Surface-wave cutoffs of a grounded InP die: thickness and permittivity from three readings

The problem

An InP die lies on a metal ground plane, with vacuum above. I want its thickness h and relative permittivity ε from the waves it guides, and then the thickness up to which it carries one surface wave at 300 GHz. The readings are made up for this exercise and rounded as data are:

(a) cutoff of the first TE surface wave: f₁ = 445 ± 1 GHz
(b) index N = β/k₀ of the lowest TM wave at 300 GHz: 1.104 ± 0.001
(c) the same index at 400 GHz: 1.47 ± 0.01

The ± values are standard uncertainties, and I take the three errors as independent. I get ε and h from (a) and (b), and keep (c) to test them.

My model is a laterally infinite, lossless, isotropic, nonmagnetic slab on a perfect conductor, with ε > 1 independent of frequency. Fields vary as exp[i(βx − ωt)], k₀ = ω/c, the ground is at z = 0 and the slab fills 0 < z < h.

Modes and cutoffs

A bound wave decays above the slab as exp[−α(z − h)], with α = √(β² − k₀²) > 0. Inside, the transverse wavenumber is κ = √(εk₀² − β²).

TM: the tangential electric field is proportional to (1/ε) dH_y/dz and vanishes on the ground, so H_y ∝ cos κz. Continuity of H_y and of (1/ε) dH_y/dz at z = h gives

κ tan κh = εα.

TE: E_y vanishes on the ground, so E_y ∝ sin κz. Continuity of E_y and its slope gives

κ cot κh = −α.

An imaginary κ = iq, q > 0, would turn these into −q tanh qh = εα and q coth qh = −α. Neither has a solution with α > 0. For κ = 0 the TM field is constant and the TE field linear in z; matching them to a decaying field fails too. So κ is real and positive.

Now I set u = κh and v = αh. The definitions of κ and α add up to a circle:

u² + v² = V², V = k₀h√(ε − 1).

The TM curve v = (u tan u)/ε is positive for mπ < u < (m + 1/2)π, m = 0, 1, 2, … The TE curve v = −u cot u is positive for (m − 1/2)π < u < mπ, m = 1, 2, … On each such interval v rises from 0 without bound, because

d(u tan u)/du = tan u + u/cos²u > 0 on the TM intervals,
d(−u cot u)/du = (u − sin u cos u)/sin²u > 0.

The circle falls as u grows. It therefore meets a branch once if V exceeds the lower end of that interval, and otherwise not at all. The lower ends are 0, π/2, π, 3π/2, … in the order TM0, TE1, TM1, TE2, … Setting V = nπ/2 gives the cutoffs

f_n = n c / [4h√(ε − 1)], n = 0, 1, 2, 3, …

A mode is bound for f > f_n. TM0 is bound at every f > 0, and it is alone as long as f ≤ f₁.

What the cutoffs leave open

Since f_n = n f₁, a second cutoff reading would repeat the first. Every cutoff with n ≥ 1 fixes the same product h√(ε − 1), and no list of cutoffs separates h from ε. That is why I need reading (b).

Reading (a) does give me V at any frequency without knowing h or ε:

V = (π/2) f/f₁.

At 300 GHz this is V = 1.059.

One equation for one unknown

I use s = u/V, which lies between 0 and 1. From the definitions of κ and α,

1 − s² = (N² − 1)/(ε − 1).

The TM relation, divided by V, reads

ε = s tan(Vs)/√(1 − s²).

Putting this ε into N² = 1 + (1 − s²)(ε − 1) eliminates it:

N² = Φ(s) = s² + s√(1 − s²) tan(Vs).

With V from (a) and N from (b), s is the one unknown. Then ε follows from the line above, and h = c/[4f₁√(ε − 1)].

How many solutions?

Φ(0) = 0 and Φ(1) = 1 both lie below N². At s = 9/10 I find Φ = 1.362, above N² = 1.219. So there are at least two roots, and I have to know whether there are more.

Write x = s² and P(x) = s tan(Vs), so that Φ = x + P√(1 − x). Then

d²Φ/dx² = [P″(1 − x)² − P′(1 − x) − P/4]/(1 − x)^(3/2).

P is positive for 0 < x < 1, so Φ is concave in x if P″(1 − x) < P′. The partial fractions of the tangent give, for V < π/2,

P = Σ c_k V^(2k−1) x^k (k ≥ 1), c_k = 2 Σ a_j^(−2k) (j ≥ 1), a_j = (2j − 1)π/2.

In P″(1 − x) − P′ the coefficient of x^k, k ≥ 0, is negative when

V² < (k + 1)c_(k+1) / [(k + 2)c_(k+2)].

For k = 0 the right side is 3/2, from c₁ = 1 and c₂ = 1/3. For k ≥ 1 it exceeds (2/3)(π²/4) = π²/6, because c_(k+1)/c_(k+2) > a₁². Since π²/6 > 3/2, the condition V² < 3/2 covers all k. Here V² = 1.12, so Φ is concave in x and there are exactly two roots:

A: s = 0.99041, ε = 12.46, h = 49.7 µm
B: s = 0.81623, ε = 1.656, h = 208 µm

Both reproduce readings (a) and (b). A thick slab of low permittivity and a thin one of high permittivity share the same TE1 cutoff and the same TM0 index at this frequency.

Reading (c) decides

For each candidate I go forward to 400 GHz, where V = 1.412. I solve ε√(1 − s²) = s tan(Vs) for s and form N = √[1 + (1 − s²)(ε − 1)].

A predicts N = 1.475.
B predicts N = 1.148.
The reading is 1.47.

The predictions inherit errors from (a) and (b). I shift each of these readings by its standard uncertainty, repeat the whole chain, and take the changes as linear responses. Adding them in quadrature to the uncertainty of (c) gives a standard uncertainty of the misfit of 0.012 for A and 0.010 for B. A misses the reading by 0.41 of these units, B by 32. I keep A.

Frequency is varied in the plot of the TM0 index N, with ε and h held at 12.46 and 49.7 µm for A, and at 1.656 and 208 µm for B. The two curves cross at reading (b), at 300 GHz. Above it A rises much more steeply than B, and only A passes close to reading (c) at 400 GHz.

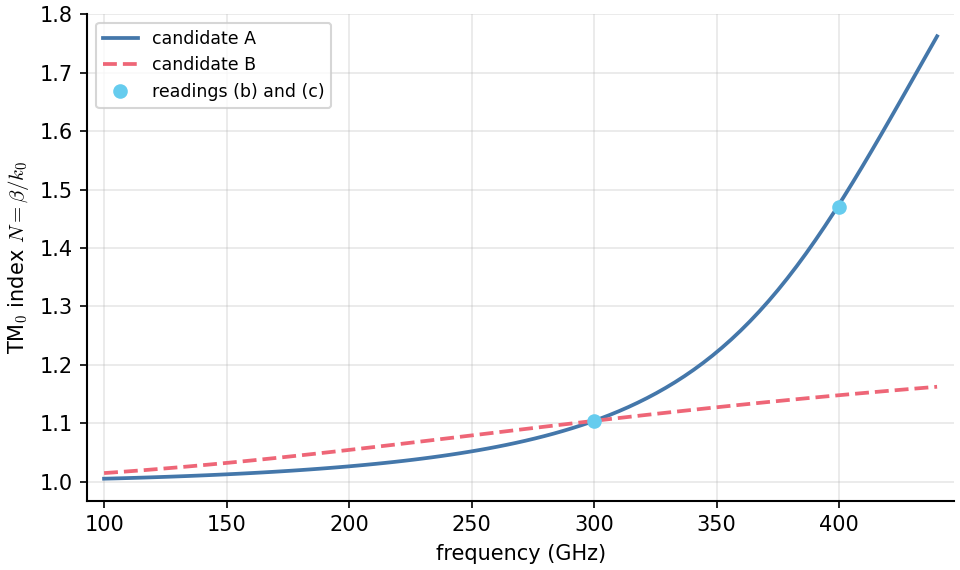

As a check on the algebra, I put A's ε and h into the original relation κ tan κh = εα at 300 GHz and solve for N. It returns 1.104, which is reading (b).

How the errors carry through

I work to first order around A. With t = tan(Vs) and r = √(1 − s²), the partial derivatives are

Φ_s = 2s + (1 − 2s²)t/r + V s r(1 + t²)
Φ_V = s² r(1 + t²)
ε_s = t/r³ + V s(1 + t²)/r
ε_V = s²(1 + t²)/r

Differentiating Φ(s, V) = N² gives

Φ_s ds + Φ_V dV = 2N dN,

and V = (π/2)f/f₁ gives dV = −V df₁/f₁. I solve for ds and insert it into dε = ε_s ds + ε_V dV:

∂ε/∂N = 2N ε_s/Φ_s
∂ε/∂f₁ = −(V/f₁)(ε_V − ε_s Φ_V/Φ_s)

The thickness follows from ln h = const − ln f₁ − (1/2) ln(ε − 1):

∂h/∂N = −h (∂ε/∂N)/[2(ε − 1)]
∂h/∂f₁ = −h/f₁ − h (∂ε/∂f₁)/[2(ε − 1)]

In numbers:

∂ε/∂N = −160
∂ε/∂f₁ = −0.162 per GHz
∂h/∂N = 346 µm
∂h/∂f₁ = 0.239 µm per GHz

An error of one percent in f₁ thus becomes 5.8 percent in ε and 2.1 percent in h.

For independent errors the variances are

σ_ε² = (∂ε/∂N)²σ_N² + (∂ε/∂f₁)²σ_f²
σ_h² = (∂h/∂N)²σ_N² + (∂h/∂f₁)²σ_f²

and the covariance is

cov(ε, h) = (∂ε/∂N)(∂h/∂N)σ_N² + (∂ε/∂f₁)(∂h/∂f₁)σ_f².

The result is

ε = 12.46 ± 0.23
h = 49.75 ± 0.42 µm
correlation coefficient = -0.98

The correlation is negative: both readings push ε and h in opposite directions. The product h√(ε − 1) = c/(4f₁) keeps the relative uncertainty of f₁, which is 0.22 percent. The uncertainties of ε and h must therefore not be combined as if they were independent.

What it means at 300 GHz

TM0 is alone if f ≤ f₁, that is, if

h ≤ h_max = c/[4f√(ε − 1)].

With the inferred ε, h_max = 73.8 ± 0.7 µm. The die is thinner than that. Its thickness as a fraction of the limit is

h/h_max = f/f₁ = 0.674.

This ratio contains neither ε nor h, so reading (a) alone settles the single-mode question, with the small relative uncertainty of f₁.

Last, I compare with the compiled static dielectric constant of InP, 12.34 at 300 K (Rakita 2019), taken as ε at these frequencies. It lies within one standard uncertainty of the inferred value. A die of nominal thickness 50 µm with this ε has its TE1 cutoff at 445 GHz, and its limit at 300 GHz is h_max = 74.2 µm. The nominal thickness, too, lies within one standard uncertainty of the inferred h. Since the readings are made up, this agreement is no test of the material.